# Partial cancellation of thickness variation in wire delay

## Statement

A straight wire of length $L$, width $w$ and thickness $t$ lies at a distance $d$ above a conducting plane. A parallel neighbour of the same thickness stands on each side at spacing $s$. Let $R$ be the wire's resistance, $C_v$ its capacitance to the plane, $C_l$ its capacitance to both neighbours together, and $C=C_v+C_l$. Then

$$S\equiv\frac{d\ln(RC)}{d\ln t}=-\frac{C_v}{C_v+C_l}.$$

The resistance contributes $-1$ to $S$ and the lateral capacitance contributes $+C_l/C$. The fraction $C_l/C$ of the resistance effect is therefore cancelled.

**Premises.**

- The resistivity $\rho$ does not depend on $t$.
- Each capacitance is that of facing parallel plates in a dielectric of uniform permittivity $\varepsilon$.
- The wire and its neighbours change thickness together, while $L$, $w$, $s$, $d$, $\rho$ and $\varepsilon$ stay fixed.
- The plane is grounded. The neighbours are held at zero potential until Problem 5, which lets them switch.
- Inductance and leakage are left out of the model.

Time is written $\tau$, since $t$ denotes thickness. The subscript 0 on $t$, $R$ and $C$ marks nominal values.

## Problem 1: From delay to the product RC

The wire is initially at zero potential. At $\tau=0$ an ideal source raises its near end, $z=0$, to $V_0$. The far end, $z=L$, is open. Show that the delay to any threshold $pV_0$ at the far end, with $0<p<1$, is proportional to $RC$, and find the mean delay

$$T=\int_0^\infty\left[1-\frac{V(L,\tau)}{V_0}\right]d\tau .$$

### Solution

**Answer.** The threshold delay is $\tau_p=\theta_p RC$, where the number $\theta_p$ depends on $p$ alone. The mean delay is $T=RC/2$.

**Proof.** Let $r=R/L$ and $c=C/L$. Ohm's law gives the current $i=-(1/r)\,\partial V/\partial z$, and charge conservation gives $c\,\partial V/\partial\tau=-\partial i/\partial z$. Together,

$$\frac{\partial^2V}{\partial z^2}=rc\,\frac{\partial V}{\partial\tau}.$$

With $\zeta=z/L$ and $\theta=\tau/(RC)$ this becomes $\partial^2V/\partial\zeta^2=\partial V/\partial\theta$. The boundary conditions are $V=V_0$ at $\zeta=0$ and $\partial V/\partial\zeta=0$ at $\zeta=1$. No wire parameter remains, so $V/V_0$ is a fixed function of $\zeta$ and $\theta$. The threshold is reached at a fixed $\theta_p$, which proves the first claim.

For the mean delay, define $u(z)=\int_0^\infty[V_0-V(z,\tau)]\,d\tau$. The integral converges because $V_0-V$ is a sum of modes that decay exponentially. Integrating the line equation over time, with $V$ rising from 0 to $V_0$, gives

$$u''=-rcV_0,\qquad u(0)=0,\qquad u'(L)=0 .$$

Hence $u(z)=rcV_0\,(Lz-z^2/2)$, and $T=u(L)/V_0=rcL^2/2=RC/2$.

Since $\theta_p$ and the factor $1/2$ do not contain $t$, each of these delays has the same logarithmic sensitivity to $t$ as $RC$.

## Problem 2: The two separate sensitivities

Find the logarithmic sensitivities of $R$ and of $C$ to thickness.

### Solution

**Answer.**

$$\frac{d\ln R}{d\ln t}=-1,\qquad \frac{d\ln C}{d\ln t}=\frac{C_l}{C_v+C_l}.$$

**Proof.** The current crosses the area $wt$. The lower face, of area $wL$, looks at the plane across the gap $d$. Each of the two side walls, of area $tL$, looks at a neighbour across the gap $s$. Therefore

$$R=\frac{\rho L}{wt},\qquad C_v=\frac{\varepsilon wL}{d},\qquad C_l=\frac{2\varepsilon tL}{s}.$$

The first expression gives $\ln R=-\ln t+\text{constant}$, hence the slope $-1$. In the capacitance, $C_v$ does not contain $t$ and $C_l$ is proportional to it, so

$$t\frac{dC}{dt}=t\frac{dC_l}{dt}=C_l .$$

Division by $C$ gives the second sensitivity. It is the share of the lateral part in the total capacitance.

## Problem 3: The sensitivity of the product

Combine the two sensitivities. Express the result through the geometry, and identify the part of $RC$ that carries the thickness dependence.

### Solution

**Answer.**

$$S=-\frac{C_v}{C_v+C_l}=-\frac{1}{1+\dfrac{2td}{ws}},\qquad -1<S<0 .$$

The vertical part $RC_v$ carries the whole thickness dependence.

**Proof.** The logarithm of a product is the sum of the logarithms, so

$$S=-1+\frac{C_l}{C_v+C_l}=-\frac{C_v}{C_v+C_l}.$$

The expressions of Problem 2 give $C_l/C_v=2td/(ws)$, which yields the geometric form. Both capacitances are positive, so $S$ lies strictly between $-1$ and 0. A thicker wire is faster, but by less than its resistance alone would suggest.

Multiplying out the product shows why:

$$RC=\rho\varepsilon L^2\left(\frac{1}{td}+\frac{2}{ws}\right).$$

The second term is $RC_l$. Its resistance falls as $1/t$ while its capacitance grows as $t$, so the cancellation within this term is complete. The first term is $RC_v$, where nothing opposes the fall of the resistance. The cancellation in the sum is partial because the sum contains both terms.

Two limits follow. For $2td/(ws)\to0$ the sensitivity tends to $-1$, and for $2td/(ws)\to\infty$ it tends to 0.

## Problem 4: Finite changes and random spread

Let the thickness change from $t_0$ to $t=xt_0$ with $x>0$, and let $v=C_{v}/C_0$ be the vertical share at nominal thickness. Find the relative change of $RC$ without linearising. Then relate the spread of $RC$ to the spread of $R$ when $x$ is random.

### Solution

**Answer.**

$$\frac{RC}{R_0C_0}-1=v\left(\frac1x-1\right)=v\left(\frac{R}{R_0}-1\right),\qquad
\sigma\!\left(\frac{RC}{R_0C_0}\right)=v\,\sigma\!\left(\frac{R}{R_0}\right).$$

Here $\sigma$ denotes the standard deviation, which is assumed finite. Both quantities are divided by their nominal values, not by their means.

**Proof.** At nominal thickness the vertical term of $RC$ has the share $v$ and the lateral term the share $1-v$. The vertical term scales as $1/x$ and the lateral term stays fixed, so

$$\frac{RC}{R_0C_0}=\frac{v}{x}+1-v .$$

Subtracting 1 gives the first relation, because $R/R_0=1/x$. The delay ratio is thus a linear function of the resistance ratio with slope $v$. An additive constant does not alter a standard deviation and a positive factor multiplies it, which gives the second relation for any distribution of $x$ that meets the premise.

The linear estimate from $S=-v$ is $v(1-x)$. The full change is $v(1-x)/x$, which is the linear estimate divided by $x$. For a thinned wire, $x<1$, the linear estimate is therefore too small in magnitude.

## Problem 5: Switching neighbours

Let both neighbours have the potential $V_n(z,\tau)$, whose rate of change at each position is $1-k$ times that of the wire:

$$\frac{\partial V_n}{\partial\tau}=(1-k)\frac{\partial V}{\partial\tau},\qquad 0\le k\le2 .$$

The value $k=0$ means switching in step with the wire, $k=1$ quiet neighbours, and $k=2$ opposite switching. Find the sensitivity and the absolute shift of the product that sets the delay.

### Solution

**Answer.** The effective capacitance is $C_k=C_v+kC_l$, and

$$S_k=\frac{d\ln(RC_k)}{d\ln t}=-\frac{C_v}{C_v+kC_l},\qquad t\,\frac{d(RC_k)}{dt}=-RC_v .$$

The relative sensitivity depends on $k$, whereas the absolute shift does not.

**Proof.** The charge per length on the wire is $[C_vV+C_l(V-V_n)]/L$. Its rate of change is

$$\frac{1}{L}\left[C_v+C_l-(1-k)C_l\right]\frac{\partial V}{\partial\tau}=\frac{C_v+kC_l}{L}\,\frac{\partial V}{\partial\tau}.$$

The line equation of Problem 1 therefore holds with $C_k$ in place of $C$, and the delays are proportional to $RC_k$. In the sum $RC_k=RC_v+kRC_l$ the second term does not depend on $t$, by Problem 3. The first is proportional to $1/t$, so $t\,d(RC_k)/dt=-RC_v$. Division by $RC_k$ gives $S_k$.

For $k=0$ the neighbours take no part in the charging and $S_0=-1$, so nothing is cancelled. A larger $k$ adds a fixed amount to the delay and so dilutes the same absolute shift. Problem 4 applies with the share $v_k=C_v/(C_v+kC_l)$ evaluated at nominal thickness.

## Problem 6: A wide copper wire over a close plane

A copper wire has width 2000 nm and nominal thickness 400 nm. It lies 200 nm above a plane, and its neighbours stand at a spacing of 1000 nm. The premises above define the model.

1. Find $C_l/C_v$ and the sensitivity with quiet neighbours.
2. The thickness drops to 360 nm. Find the relative rise in delay for $k=0,1,2$.
3. In a set of such wires $R/R_0$ has a standard deviation of 5 %. Find that of the delay ratio with quiet neighbours.
4. At which spacing would half of the resistance effect be cancelled, with all other nominal dimensions kept?

### Solution

**Answer.** The sensitivity is −0.926, so 7.41 % of the resistance effect is cancelled. With quiet neighbours the thinned wire is slower by 10.3 %.

**Proof.** The resistivity of the copper and the permittivity of the dielectric cancel from every ratio asked for, so the dimensions suffice.

**Part 1.** From Problem 3,

$$\frac{C_l}{C_v}=\frac{2t_0d}{ws},$$

which equals 0.0800. The lateral capacitance is less than a tenth of the vertical one, so the capacitance is mostly vertical. The sensitivity $S=-1/(1+C_l/C_v)$ is −0.926.

**Part 2.** The resistance rises by the fraction $t_0/t-1$, which is 11.1 %. Multiplication by $v_k=-S_k$ gives the rise in delay:

| Neighbours | $k$ | $S_k$ | Rise in delay (%) |
|---|---|---|---|
| in step | 0 | −1 | 11.1 |
| quiet | 1 | −0.926 | 10.3 |
| opposite | 2 | −0.862 | 9.58 |

Each percentage refers to the nominal delay for the same $k$. The absolute rise is the same in all three rows, by Problem 5.

**Part 3.** The standard deviation of the delay ratio is $v\,\sigma(R/R_0)$, which is 4.63 %.

**Part 4.** Half cancellation means $S=-1/2$, hence $C_l=C_v$ and

$$s=\frac{2t_0d}{w}.$$

This is 80 nm, below the actual spacing. In the wide wire over the close plane, the growth of the lateral capacitance thus offsets a small part of the resistance change, and the delay follows the thickness with a sensitivity of −0.926.

The sensitivity $S_k$ is plotted against the spacing $s$ for quiet and oppositely switching neighbours, with the width held at 2000 nm, the thickness at 400 nm and the distance to the plane at 200 nm. Both curves move from near −1 towards 0 as the neighbours come closer, and the curve for quiet neighbours crosses −1/2 at 80 nm. At the actual spacing of 1000 nm both lie much nearer to −1 than to 0.

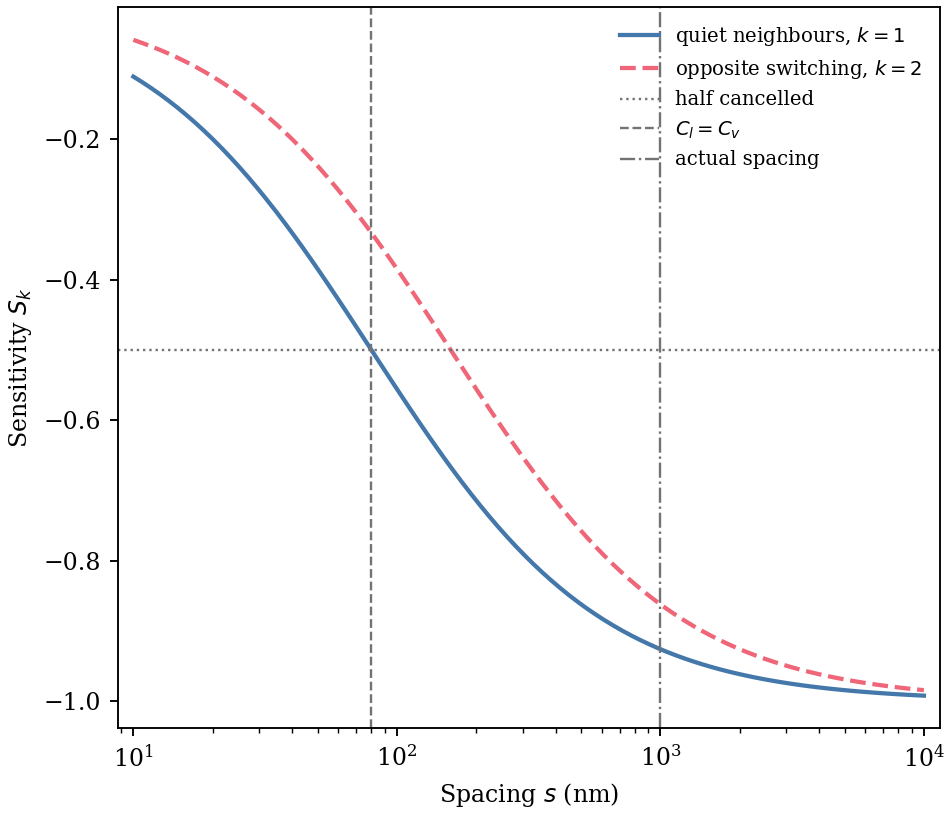

